# Just above threshold: what changes the delay?

**Lecturer:** Take a model selector cell with a Si–Te layer and an assumed thermal time $\tau=R_{th}C_{th}$ of 2 ns. A voltage step puts it 0.1 percent above its static threshold. Five changes are made, one at a time:

1. The overvoltage becomes 0.4 percent.
2. The heat capacity $C_{th}$ doubles.
3. The thermal resistance $R_{th}$ rises by 0.1 percent, with the applied voltage fixed.
4. The ambient cools by 0.03 K, with the applied voltage fixed.
5. The cell starts warm, halfway to its critical temperature.

Predict the sign and size of each effect on the delay.

**Student:** Small changes, small effects, except for the doubled heat capacity and the warm start. Those two should matter.

**Lecturer:** Let's find out what sets the delay. The cell has one temperature $T$ and sits at ambient $T_0$ before the step. Its conductance is ohmic at fixed temperature and grows as $G=G_0e^{(T-T_0)/T_s}$. The voltage $V$ across it is constant after the step, and $R_{th}$, $C_{th}$ and $T_s$ don't depend on temperature. Then

$$C_{th}\frac{dT}{dt}=G_0V^2e^{(T-T_0)/T_s}-\frac{T-T_0}{R_{th}} .$$

With $\theta=(T-T_0)/T_s$, a steady state needs

$$\frac{R_{th}G_0V^2}{T_s}=\theta e^{-\theta}.$$

The right side has its maximum $1/e$ at $\theta=1$. Above that value no steady state exists, so

$$V_{th}^2=\frac{T_s}{e\,R_{th}G_0}.$$

**Student:** So above $V_{th}$ it heats without limit. Why should it wait at all?

**Lecturer:** Look at the speed of heating. Put $u=\theta-1$ and $(V/V_{th})^2=1+\varepsilon$:

$$\tau\frac{du}{dt}=(1+\varepsilon)e^u-1-u .$$

At $u=0$ the right side is just $\varepsilon$. Heating and cooling nearly cancel there, and the cell has to creep through. Define the delay $t_d$ as the time from the step, at $u=-1$, until the model temperature diverges:

$$\frac{t_d}{\tau}=\int_{-1}^{\infty}\frac{du}{(1+\varepsilon)e^u-1-u}.$$

**Student:** You'll now replace the denominator by $\varepsilon+u^2/2$ and integrate to infinity. But the exponential isn't a parabola at $u=-1$, let alone at infinity.

**Lecturer:** A fair objection, so we'll prove the limit. Set $u=\sqrt{2\varepsilon}\,y$:

$$\frac{t_d}{\tau}=\sqrt{\frac{2}{\varepsilon}}\int_{-1/\sqrt{2\varepsilon}}^{\infty}\frac{dy}{D(y)},\qquad D=\frac{(1+\varepsilon)e^u-1-u}{\varepsilon}.$$

At fixed $y$, $D\to1+y^2$ as $\varepsilon\to0$. We also need a bound that covers the whole range. For $u\ge-1$,

$$\frac{e^u-1-u}{u^2}=\int_0^1(1-s)e^{su}\,ds\ \ge\int_0^1(1-s)e^{-s}\,ds=\frac1e ,$$

where the left side at $u=0$ means its limit. Also $\varepsilon e^u\ge\varepsilon/e$. Hence $1/D\le e/(1+2y^2)$, which is integrable and independent of $\varepsilon$. Dominated convergence lets us take the limit inside the integral, which becomes $\int_{-\infty}^{\infty}dy/(1+y^2)=\pi$.

Finally, let $\delta=V/V_{th}-1$. Since $\varepsilon=2\delta+\delta^2$, to leading order as $\delta\to0^+$

$$\boxed{t_d\simeq\frac{\pi\tau}{\sqrt{\delta}}=\frac{\pi R_{th}C_{th}}{\sqrt{V/V_{th}-1}}}$$

For our cell this gives 199 ns.

**Student:** That's 99.3 thermal times. And where does the cell spend them?

**Lecturer:** In the parabolic form, half the time falls within $|u|<\sqrt{2\varepsilon}$, because the arctangent runs from $-\pi/4$ to $\pi/4$ there. With an assumed $T_s$ of 20 K, that window is 2.53 K wide. Now predict the first change.

## Change 1: more overvoltage

**Student:** The voltage goes up by 0.300 percent, so the heating power at a given temperature goes up by 0.600 percent. I'd expect the delay to drop by about that much.

**Lecturer:** That compares the change with the whole power. In the bottleneck, the speed depends on the difference between heating and cooling. What happens to $\delta$?

**Student:** It's multiplied by four. So the delay is halved?

**Lecturer:** To leading order, yes: from 199 ns to 99.3 ns.

## Change 2: more heat capacity

**Student:** Here I'm safe. The steady state doesn't contain $C_{th}$, so the threshold stays put. The thermal time doubles, and so does the delay.

**Lecturer:** Correct, and this holds beyond leading order. The integral for $t_d/\tau$ depends on $\varepsilon$ alone, and $\varepsilon$ hasn't changed. The leading value becomes 397 ns.

## Change 3: more thermal resistance

**Student:** Same argument. $R_{th}$ enters $\tau$ just as $C_{th}$ does, so 0.1 percent more resistance gives 0.1 percent more delay.

**Lecturer:** Does the threshold stay put this time?

**Student:** No. $V_{th}$ goes as $R_{th}^{-1/2}$, so it falls. That shortens the delay. But the fall is half as large, in relative terms, as the rise of $\tau$. Surely $\tau$ wins?

**Lecturer:** Compare the fall with the margin, since the margin is what stands under the root. If $R_{th}$ is multiplied by $1+a$, then

$$\delta'=(1+\delta)\sqrt{1+a}-1 .$$

The margin grows from 0.1 percent to 0.150 percent. The leading delay falls to 162 ns, which is 0.817 of its former value.

**Student:** So the sign is opposite to my guess. Would it be so at any overvoltage?

**Lecturer:** Differentiate the leading law at fixed $V$, using $d\delta/d\ln R_{th}=(1+\delta)/2$:

$$\frac{d\ln t_d}{d\ln R_{th}}=1-\frac{1+\delta}{4\delta}.$$

The 1 comes from $\tau$, the other term from the threshold. Within the leading law the sum is negative for $\delta<1/3$. At our overvoltage it equals −249.

## Change 4: a colder ambient

**Student:** I've learned to ask about the threshold first. A colder cell conducts less, so $V_{th}$ rises, the margin shrinks and the delay grows. But 0.03 K, against a scale $T_s$ of 20 K?

**Lecturer:** Work it out. The material keeps the same curve $G(T)$. Cooling the ambient by $\Delta$ therefore replaces $G_0$ by $G_0e^{-\Delta/T_s}$, and $V_{th}$ is multiplied by $e^{\Delta/(2T_s)}$.

**Student:** To first order that's a rise of $\Delta/(2T_s)$, or 0.0750 percent. Out of a margin of 0.1 percent, about a quarter is left. The delay should double!

**Lecturer:** Now without the first-order step:

$$\delta'=(1+\delta)e^{-\Delta/(2T_s)}-1 .$$

This is 0.0250 percent, and the leading delay becomes 398 ns, or 2.00 times the original.

**Student:** Then a little more cooling would use up the margin altogether.

**Lecturer:** It would. Setting $\delta'=0$ gives

$$\Delta_c=2T_s\ln(1+\delta),$$

here 0.0400 K. Cool by 0.05 K instead and a steady state exists again. The cell warms from $\theta=0$ towards the lower root of the steady-state equation, at $\theta=$ 0.969. It stays below that root, so the model cell doesn't switch.

## Change 5: a warm start

**Student:** The start moves from $\theta=0$ to $\theta=1/2$. Half the way to the critical point is gone. Even if I allow for the way beyond it, I'd expect a good part of the delay to disappear.

**Lecturer:** Half the distance, but how much of the time? The ambient and the voltage are unchanged, so the saving is

$$\Delta t=\tau\int_0^{1/2}\frac{d\theta}{(1+\varepsilon)e^{\theta-1}-\theta}.$$

The function $e^{\theta-1}-\theta$ decreases up to $\theta=1$. On this interval the denominator is therefore larger than $e^{-1/2}-1/2$, and

$$\Delta t<\frac{\tau/2}{e^{-1/2}-1/2}.$$

**Student:** That bound doesn't contain $\delta$. So however close we go to threshold, the saving stays bounded while the delay diverges.

**Lecturer:** Exactly the point. The leading law is unchanged by the warm start. The bound is 9.39 ns, and the integral itself gives 4.95 ns.

Change 5 skips only the stretch up to $\theta=1/2$. The plot shows the time the cell needs to reach each $\theta$ when it starts at ambient, with the overvoltage held at 0.1 percent and $\tau$ at 2 ns. The curve is still low at $\theta=1/2$, climbs steeply around $\theta=1$, where the cell creeps through the bottleneck, and then levels off.

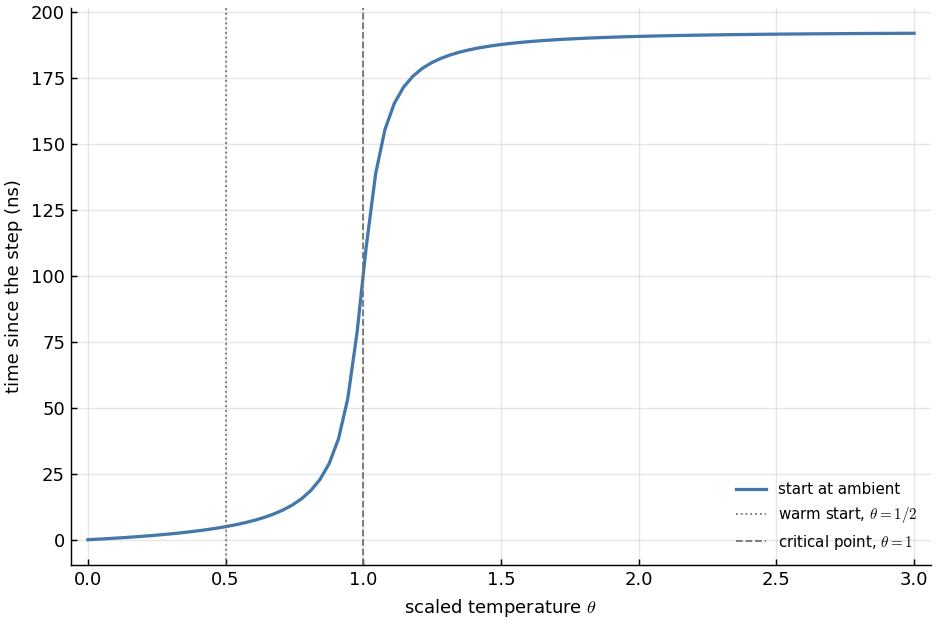

## The balance sheet

**Student:** I still distrust the leading law at a finite overvoltage. Can we integrate the full equation?

**Lecturer:** Here are both, with the full integral for $t_d$ evaluated numerically in each case.

| Condition | Leading law (ns) | Full integral (ns) | Full integral relative to reference |
|---|---|---|---|
| Reference | 199 | 192 | 1 |
| Overvoltage 0.4 percent | 99.3 | 93.1 | 0.484 |
| $C_{th}$ doubled | 397 | 385 | 2 |
| $R_{th}$ up by 0.1 percent | 162 | 156 | 0.811 |
| Ambient colder by 0.03 K | 398 | 392 | 2.03 |
| Start at $\theta=1/2$ | 199 | 188 | 0.974 |

**Student:** The full delays are shorter than the leading ones, but for the first four changes the signs agree. And my first guess was right only about the heat capacity: the warm start hardly matters, and a few hundredths of a kelvin double the delay.

**Lecturer:** So, to leading order just above threshold and with the start at ambient, ask two questions of a change. Does it alter $\tau$? Then the delay follows in proportion. Does it alter $V/V_{th}$? Then compare the shift with the margin $\delta$, and take the inverse square root of the new margin over the old.